\section{Conventions and model}

The self-energy splits into a static part $\Sigma^\infty=\lim_{z\to\infty}\Sigma(z)$ and a remainder that decays at large frequency. The first calculation of $\Sigma^\infty$ below, in Section~\ref{sec:wrong}, is \textbf{wrong}. Its faulty results carry a tilde.

Premises: atomic units, zero temperature, fixed nuclei, a finite orthonormal basis of real orbitals, a spin-independent one-body operator $h$, and $v(\mathbf r,\mathbf r')=1/|\mathbf r-\mathbf r'|$. Averages are taken in a nondegenerate $N$-electron singlet ground state of energy $E_0$. The nuclear repulsion cancels in all energy differences used and is dropped.

Indices $p,q,r,s$ label spatial orbitals, $i,j,k,l,m$ label spin orbitals, and $x=(\mathbf r,\sigma)$. The Hamiltonian is
\begin{equation}
H=\sum_{ij}h_{ij}c_i^\dagger c_j+\frac12\sum_{ijkl}(ij|kl)\,c_i^\dagger c_k^\dagger c_l c_j ,
\end{equation}
\begin{equation}
(ij|kl)=\int dx\,dx'\,\phi_i(x)\phi_j(x)\,v(\mathbf r,\mathbf r')\,\phi_k(x')\phi_l(x').
\label{eq:eri}
\end{equation}
Integration over $x$ includes the spin sum; $(pq|rs)$ is the same integral over space alone. The one-body density matrix and its spin sum are
\begin{equation}
\gamma_{lk}=\langle c_k^\dagger c_l\rangle,\qquad P_{sr}=\sum_\sigma\gamma_{s\sigma,r\sigma}.
\end{equation}
The spectral function, the Green's function and the self-energy are defined by
\begin{equation}
A_{ij}(\omega)=\langle c_i\,\delta(\omega-H+E_0)\,c_j^\dagger\rangle+\langle c_j^\dagger\,\delta(\omega+H-E_0)\,c_i\rangle ,
\label{eq:A}
\end{equation}
\begin{equation}
G(z)=\int\frac{A(\omega)}{z-\omega}\,d\omega,\qquad G^{-1}(z)=z-h-\Sigma(z).
\label{eq:dyson}
\end{equation}
Each $A_{ii}$ is non-negative, and $\int A_{ij}\,d\omega=\langle\{c_i,c_j^\dagger\}\rangle=\delta_{ij}$. The diagonal elements of the first moment $M=\int\omega A(\omega)\,d\omega$ are therefore the centroids of the spectra $A_{ii}$.

\paragraph{Minimal-basis H$_2$.}
Protons $A$ and $B$ are a distance $R$ apart. Each carries one normalised Gaussian $\chi\propto e^{-ar^2}$, with an assumed exponent $a=0.4$ bohr$^{-2}$; all numbers below belong to this model. The overlap is $S=e^{-aR^2/2}$, and the orbitals are $g,u=(\chi_A\pm\chi_B)/\sqrt{2(1\pm S)}$.

The product $\chi_A\chi_B$ is $S$ times a unit Gaussian charge of exponent $2a$ at the bond midpoint. A unit Gaussian charge of exponent $b$ has the potential $w_b(d)=\operatorname{erf}(\sqrt b\,d)/d$ at distance $d$, with $w_b(0)=2\sqrt{b/\pi}$. Two charges of exponent $2a$ repel with energy $w_a(d)$. Hence
\begin{equation}
\begin{aligned}
h_{AA}&=\tfrac{3}{2}a-w_{2a}(0)-w_{2a}(R),\\
h_{AB}&=S\left[\tfrac{1}{2}a(3-aR^2)-2w_{2a}(R/2)\right],\\
U&=(AA|AA)=w_a(0),\qquad V=(AA|BB)=w_a(R),\\
L&=(AA|AB)=S\,w_a(R/2),\qquad X=(AB|AB)=S^2U .
\end{aligned}
\end{equation}
With $J_{pq}=(pp|qq)$ and $K=(gu|gu)$, the integrals allowed by parity are
\begin{equation}
\begin{aligned}
h_{g,u}&=\frac{h_{AA}\pm h_{AB}}{1\pm S}, &
J_{gg,uu}&=\frac{U+V\pm4L+2X}{2(1\pm S)^2},\\
J_{gu}&=\frac{U+V-2X}{2(1-S^2)}, &
K&=\frac{U-V}{2(1-S^2)} .
\end{aligned}
\end{equation}
The configurations $g^2$ and $u^2$ have energies $2h_g+J_{gg}$ and $2h_u+J_{uu}$ and are coupled by $K$. At the two distances used here the ground state is
\begin{equation}
|\Psi\rangle=\left(\cos\theta\;c_{g\uparrow}^\dagger c_{g\downarrow}^\dagger-\sin\theta\;c_{u\uparrow}^\dagger c_{u\downarrow}^\dagger\right)|0\rangle ,\qquad 0<\theta<\frac\pi4 .
\label{eq:psi}
\end{equation}
The two rows of the eigenvalue equation read
\begin{equation}
E_0=2h_g+J_{gg}-K\tan\theta=2h_u+J_{uu}-K\cot\theta ,
\label{eq:E0}
\end{equation}
so $\frac{1}{2}\tan(2\theta)=K/\Delta$ with $\Delta=2(h_u-h_g)+J_{uu}-J_{gg}$. By parity $g$ and $u$ are the natural orbitals. Their occupations \emph{per spin} are $f_g=\cos^2\theta$ and $f_u=\sin^2\theta$, and $P_{pp}=2f_p$. The matrices $G$, $M$ and $\Sigma$ are diagonal as well and carry one index.

\begin{center}
\begin{tabular}{lrr}
\hline
 & $R=1.4$ bohr & $R=4$ bohr\\
\hline
$h_g$ (hartree) & $-1.1781$ & $-0.6988$\\
$h_u$ (hartree) & $-0.5041$ & $-0.6164$\\
$J_{gg}$ (hartree) & $0.6658$ & $0.4807$\\
$J_{uu}$ (hartree) & $0.5673$ & $0.4838$\\
$J_{gu}$ (hartree) & $0.5759$ & $0.4814$\\
$K$ (hartree) & $0.1378$ & $0.2323$\\
$f_g$ & $0.9883$ & $0.6700$\\
$f_u$ & $0.0117$ & $0.3300$\\
\hline
\end{tabular}
\end{center}

\section{The wrong attempt}
\label{sec:wrong}

\textbf{One of the following steps is wrong, and so is the answer.}

Step 1. Expand the Dyson equation at large $z$ and write the first moment as an equal-time average:
\begin{equation}
\Sigma^\infty=M-h,\qquad M_{ij}=\langle\{[c_i,H],c_j^\dagger\}\rangle .
\label{eq:step1}
\end{equation}

Step 2. Evaluate the commutator and the anticommutator:
\begin{equation}
\Sigma^\infty_{ij}=\sum_{kl}\left[(ij|kl)-(il|kj)\right]\gamma_{lk}.
\label{eq:step2}
\end{equation}

Step 3. Pass to spatial orbitals. The argument runs: $k$ and $l$ cover both spins and $v$ ignores spin, so the spin sum turns $\gamma$ into $P$,
\begin{equation}
\tilde\Sigma^\infty_{pq}=\sum_{rs}\left[(pq|rs)-(ps|rq)\right]P_{sr}.
\qquad\text{(wrong)}
\label{eq:step3}
\end{equation}

Step 4. Insert $P_{rr}=2f_r$ for H$_2$. In each diagonal element the term $r=p$ cancels, leaving
\begin{equation}
\tilde\Sigma^\infty_g=2f_u(J_{gu}-K),\qquad
\tilde\Sigma^\infty_u=2f_g(J_{gu}-K).
\qquad\text{(wrong)}
\label{eq:step4}
\end{equation}
At $R=1.4$ bohr the wrong answer is $\tilde\Sigma^\infty_g=0.28$ eV and $\tilde\Sigma^\infty_u=23.57$ eV.

\section{The symptom}

\paragraph{The repulsion within an orbital has vanished.}
Neither $J_{gg}$ nor $J_{uu}$ appears as a term of \eqref{eq:step4}, although both configurations in \eqref{eq:psi} put two electrons in one orbital. To isolate the defect, delete $u$ from the basis. The two-electron energy is then $2h_g+J_{gg}$, the one-electron energy is $h_g$, and no electron can be added. So
\begin{equation}
G_g(z)=\frac1{z-h_g-J_{gg}},\qquad \Sigma_g(z)=J_{gg}.
\label{eq:one}
\end{equation}
Equation~\eqref{eq:step3} gives zero for this case: the two electrons would not repel.

\paragraph{The centroid lies outside the spectrum.}
Restore $u$. For a given spin projection, each parity contains a single one-electron state and a single three-electron state. These are therefore eigenstates, with energies $h_g$, $h_u$ and
\begin{equation}
\begin{aligned}
E(g\,u^2)&=h_g+2h_u+J_{uu}+2J_{gu}-K,\\
E(g^2u)&=2h_g+h_u+J_{gg}+2J_{gu}-K .
\end{aligned}
\end{equation}
Removal from $g$ acts on the $g^2$ part of \eqref{eq:psi}, and addition to $g$ acts on the $u^2$ part; for $u$ the roles are exchanged. Each $G_p$ thus has two poles,
\begin{equation}
G_p(z)=\frac{f_p}{z-\varepsilon_p^-}+\frac{1-f_p}{z-\varepsilon_p^+},
\label{eq:poles}
\end{equation}
with $\varepsilon^-=E_0-E_{N-1}$ and $\varepsilon^+=E_{N+1}-E_0$. By \eqref{eq:E0},
\begin{equation}
\begin{aligned}
\varepsilon_g^-&=h_g+J_{gg}-K\tan\theta, &
\varepsilon_g^+&=h_g+2J_{gu}-K+K\cot\theta,\\
\varepsilon_u^-&=h_u+J_{uu}-K\cot\theta, &
\varepsilon_u^+&=h_u+2J_{gu}-K+K\tan\theta .
\end{aligned}
\label{eq:eps}
\end{equation}
The weights are positive and sum to one, so $M_g$ must lie between $\varepsilon_g^-$ and $\varepsilon_g^+$. At $R=1.4$ bohr these poles are at $-14.35$ eV and $29.95$ eV. The attempt gives
\begin{equation}
\tilde M_g=h_g+\tilde\Sigma^\infty_g=-31.78\ \text{eV},
\end{equation}
which is $17.43$ eV below the lower pole. No non-negative spectrum on these two poles has that mean.

\section{The faulty line}

The fault is Step 3, equation~\eqref{eq:step3}. Put $i=p\sigma$, $j=q\sigma'$, $k=r\tau$, $l=s\tau'$. In \eqref{eq:eri} two spin orbitals with the same argument must have the same spin:
\begin{equation}
(ij|kl)=\delta_{\sigma\sigma'}\delta_{\tau\tau'}\,(pq|rs),\qquad
(il|kj)=\delta_{\sigma\tau'}\delta_{\tau\sigma'}\,(ps|rq).
\label{eq:spin}
\end{equation}
In the direct term the internal spin $\tau=\tau'$ is free and is summed. In the exchange term both internal spins are tied to the external ones, and no sum remains. In diagram language, the Hartree term contains a closed fermion loop with its own spin trace, while the exchange term lies on the open line.

Step 3 gave both terms the trace. It thereby let an electron exchange with electrons of the opposite spin. Equivalently, it assigned the occupation $2f_g$ to the single spin orbital $g\sigma$ in the exchange term. At $R=1.4$ bohr this is $1.977$, above the Pauli bound of 1.

\section{The mended derivation}

\paragraph{Large-frequency limit.}
In a finite basis the spectrum is bounded. For $|z|$ beyond all poles, expand $1/(z-\omega)$ in \eqref{eq:dyson} and invert:
\begin{equation}
G(z)=\frac1z+\frac{M}{z^2}+O(z^{-3}),\qquad G^{-1}(z)=z-M+O(z^{-1}).
\end{equation}
Comparison with the Dyson equation gives $\Sigma(z)=M-h+O(z^{-1})$. From \eqref{eq:A} and $H|\Psi\rangle=E_0|\Psi\rangle$,
\begin{equation}
M_{ij}=\langle c_i(H-E_0)c_j^\dagger\rangle-\langle c_j^\dagger(H-E_0)c_i\rangle
=\langle\{[c_i,H],c_j^\dagger\}\rangle .
\end{equation}
This proves Step 1.

\paragraph{Operator algebra.}
The anticommutation rules and the symmetry $(ij|kl)=(kl|ij)$ give
\begin{equation}
[c_i,H]=\sum_m h_{im}c_m+\sum_{mkl}(im|kl)\,c_k^\dagger c_l c_m ,
\end{equation}
\begin{equation}
\{c_k^\dagger c_l c_m,c_j^\dagger\}=\delta_{mj}\,c_k^\dagger c_l-\delta_{lj}\,c_k^\dagger c_m .
\end{equation}
Take the average and rename $m$ as $l$ in the second term. The result is \eqref{eq:step2}, so the second step stands. The anticommutator is already a one-body operator: no factorisation of a two-body average was made, and $\gamma$ is that of the interacting state.

Define $\gamma(x,x')=\sum_{kl}\phi_l(x)\gamma_{lk}\phi_k(x')$ and $n(\mathbf r)=\sum_\sigma\gamma(x,x)$. Then \eqref{eq:step2} is the matrix, in the chosen basis, of the kernel
\begin{equation}
\boxed{\;\Sigma^\infty(x,x')=\delta(x-x')\int v(\mathbf r,\mathbf r'')\,n(\mathbf r'')\,d\mathbf r''-v(\mathbf r,\mathbf r')\,\gamma(x,x')\;}
\label{eq:result}
\end{equation}
This is the Hartree--Fock potential evaluated with the density and the one-body density matrix of the interacting ground state. The density is summed over spin; the density matrix is not.

\paragraph{Spin sum.}
A singlet is invariant under spin rotations, so $\gamma$ is proportional to the unit matrix in spin: $\gamma_{s\sigma,r\sigma'}=\frac12\delta_{\sigma\sigma'}P_{sr}$. With \eqref{eq:spin}, the self-energy is diagonal in spin and Step 3 becomes
\begin{equation}
\Sigma^\infty_{pq}=\sum_{rs}\left[(pq|rs)-\tfrac12(ps|rq)\right]P_{sr}.
\label{eq:mended}
\end{equation}
The singlet premise enters here; \eqref{eq:result} does not need it. For H$_2$,
\begin{equation}
\Sigma^\infty_g=f_gJ_{gg}+f_u(2J_{gu}-K),\qquad
\Sigma^\infty_u=f_uJ_{uu}+f_g(2J_{gu}-K).
\label{eq:h2}
\end{equation}
Of the Hartree term $2f_gJ_{gg}$ in $\Sigma^\infty_g$, exchange removes the same-spin half. The repulsion by the opposite spin survives.

\paragraph{Checks.}
For $f_g=1$ and $f_u=0$, equation~\eqref{eq:h2} gives $\Sigma^\infty_g=J_{gg}$, as \eqref{eq:one} requires. For the correlated state, take the centroid directly from \eqref{eq:poles} and \eqref{eq:eps}:
\begin{equation}
\begin{aligned}
M_g&=f_g\varepsilon_g^-+f_u\varepsilon_g^+\\
&=h_g+f_gJ_{gg}+f_u(2J_{gu}-K)+K\left(\sin^2\theta\cot\theta-\cos^2\theta\tan\theta\right).
\end{aligned}
\end{equation}
The last bracket vanishes, so $M_g=h_g+\Sigma^\infty_g$. The same cancellation gives $M_u=h_u+\Sigma^\infty_u$.

\section{Size of the error}

\paragraph{Static part.}
Subtract \eqref{eq:mended} from \eqref{eq:step3}. The error $D_p=\tilde\Sigma^\infty_p-\Sigma^\infty_p$ is one extra copy of the exchange term:
\begin{equation}
D_g=-(f_gJ_{gg}+f_uK),\qquad D_u=-(f_uJ_{uu}+f_gK).
\label{eq:error}
\end{equation}
Both are negative, so both centroids come out too low. Their separation $M_u-M_g$ is in error by
\begin{equation}
D_u-D_g=f_g(J_{gg}-K)-f_u(J_{uu}-K).
\end{equation}
This is $14.06$ eV at $R=1.4$ bohr, so a shift of the energy zero cannot absorb the slip.

\paragraph{Poles.}
Inverting \eqref{eq:poles} gives the whole self-energy of the model,
\begin{equation}
\Sigma_p(z)=\Sigma^\infty_p+\frac{B_p^2}{z-\omega_p},
\end{equation}
with $B_p^2=f_gf_u(\varepsilon_p^+-\varepsilon_p^-)^2$ and $\omega_p=(1-f_p)\varepsilon_p^-+f_p\varepsilon_p^+$. Keep this frequency-dependent part and replace the static part by the wrong one. With $\tilde M_p=M_p+D_p$, the Dyson equation $(z-\tilde M_p)(z-\omega_p)=B_p^2$ has the roots
\begin{equation}
\tilde\varepsilon_p^\pm=\frac{\tilde M_p+\omega_p}{2}\pm\sqrt{\frac{(\tilde M_p-\omega_p)^2}{4}+B_p^2}.
\end{equation}
For $D_p=0$ they reduce to \eqref{eq:eps}. All entries of the table are in eV.

\begin{center}
\begin{tabular}{lrr}
\hline
 & $R=1.4$ bohr & $R=4$ bohr\\
\hline
$\Sigma^\infty_g$ & $18.23$ & $15.32$\\
$\tilde\Sigma^\infty_g$ (wrong) & $0.28$ & $4.47$\\
$D_g$ & $-17.95$ & $-10.85$\\
\hline
$\Sigma^\infty_u$ & $27.45$ & $17.66$\\
$\tilde\Sigma^\infty_u$ (wrong) & $23.57$ & $9.08$\\
$D_u$ & $-3.89$ & $-8.58$\\
\hline
$\varepsilon_g^-$ & $-14.35$ & $-10.37$\\
$\tilde\varepsilon_g^-$ (wrong) & $-32.15$ & $-18.68$\\
$\varepsilon_u^+$ & $14.28$ & $7.54$\\
$\tilde\varepsilon_u^+$ (wrong) & $10.45$ & $2.69$\\
\hline
\end{tabular}
\end{center}

At $R=1.4$ bohr the slip removes $98.5$\% of $\Sigma^\infty_g$. It raises the energy needed to remove a $g$ electron, $-\varepsilon_g^-$, by $17.80$ eV.

\paragraph{Comparison with the effect of correlation.}
The single determinant $g^2$ has the static self-energy $J_{gg}$ in orbital $g$. The correlated occupations change it by
\begin{equation}
\Sigma^\infty_g-J_{gg}=f_u(2J_{gu}-K-J_{gg}).
\end{equation}
This is $0.111$ eV at $R=1.4$ bohr and $2.24$ eV at $R=4$ bohr. The error $|D_g|$ is larger by factors of $162$ and $4.84$, respectively.

\paragraph{Dissociation.}
As $R\to\infty$, the quantities $S$, $V$, $L$ and $X$ vanish. Then $h_g$ and $h_u$ tend to the atomic value $h_{\rm at}$, all four two-electron integrals tend to $U/2$, and $\Delta\to0$, so $f_g=f_u=\frac12$. By \eqref{eq:eps} the poles lie at $h_{\rm at}$ and $h_{\rm at}+U$, with equal weights. Equation~\eqref{eq:h2} gives $\Sigma^\infty_p=U/2$ and places the centroid midway between them. The wrong equation~\eqref{eq:step4} gives zero. In this limit the slip removes the entire static self-energy, $U/2=9.71$ eV in the model.

The plot below follows the correct static self-energies \eqref{eq:h2} and the wrong ones \eqref{eq:step4} as the bond is stretched, at fixed $a=0.4$ bohr$^{-2}$. Each wrong curve lies below its correct partner at every distance, and at short distances the error is much larger for $g$ than for $u$. Once the overlap has died out, the $g$ and $u$ curves merge: the correct pair approaches $U/2$ and the wrong pair approaches zero, both slowly, because each still contains the repulsion $V\approx1/R$ between the atoms.

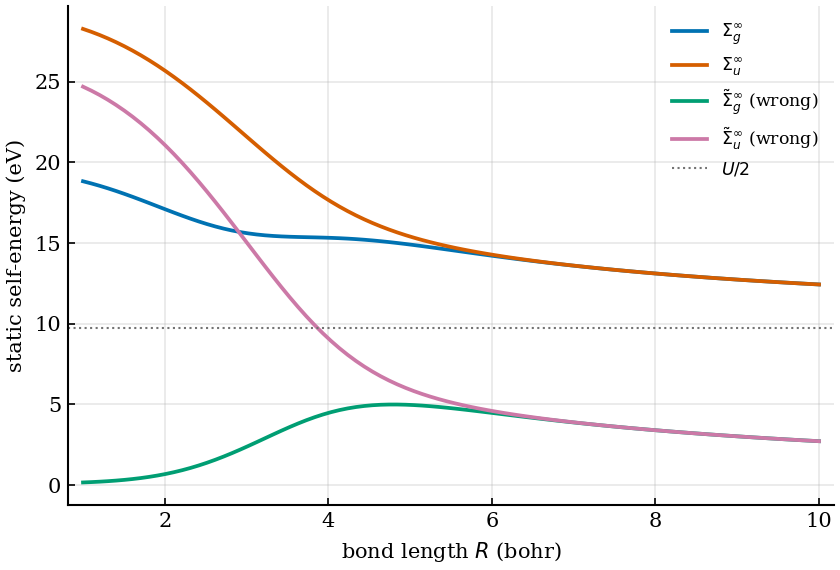

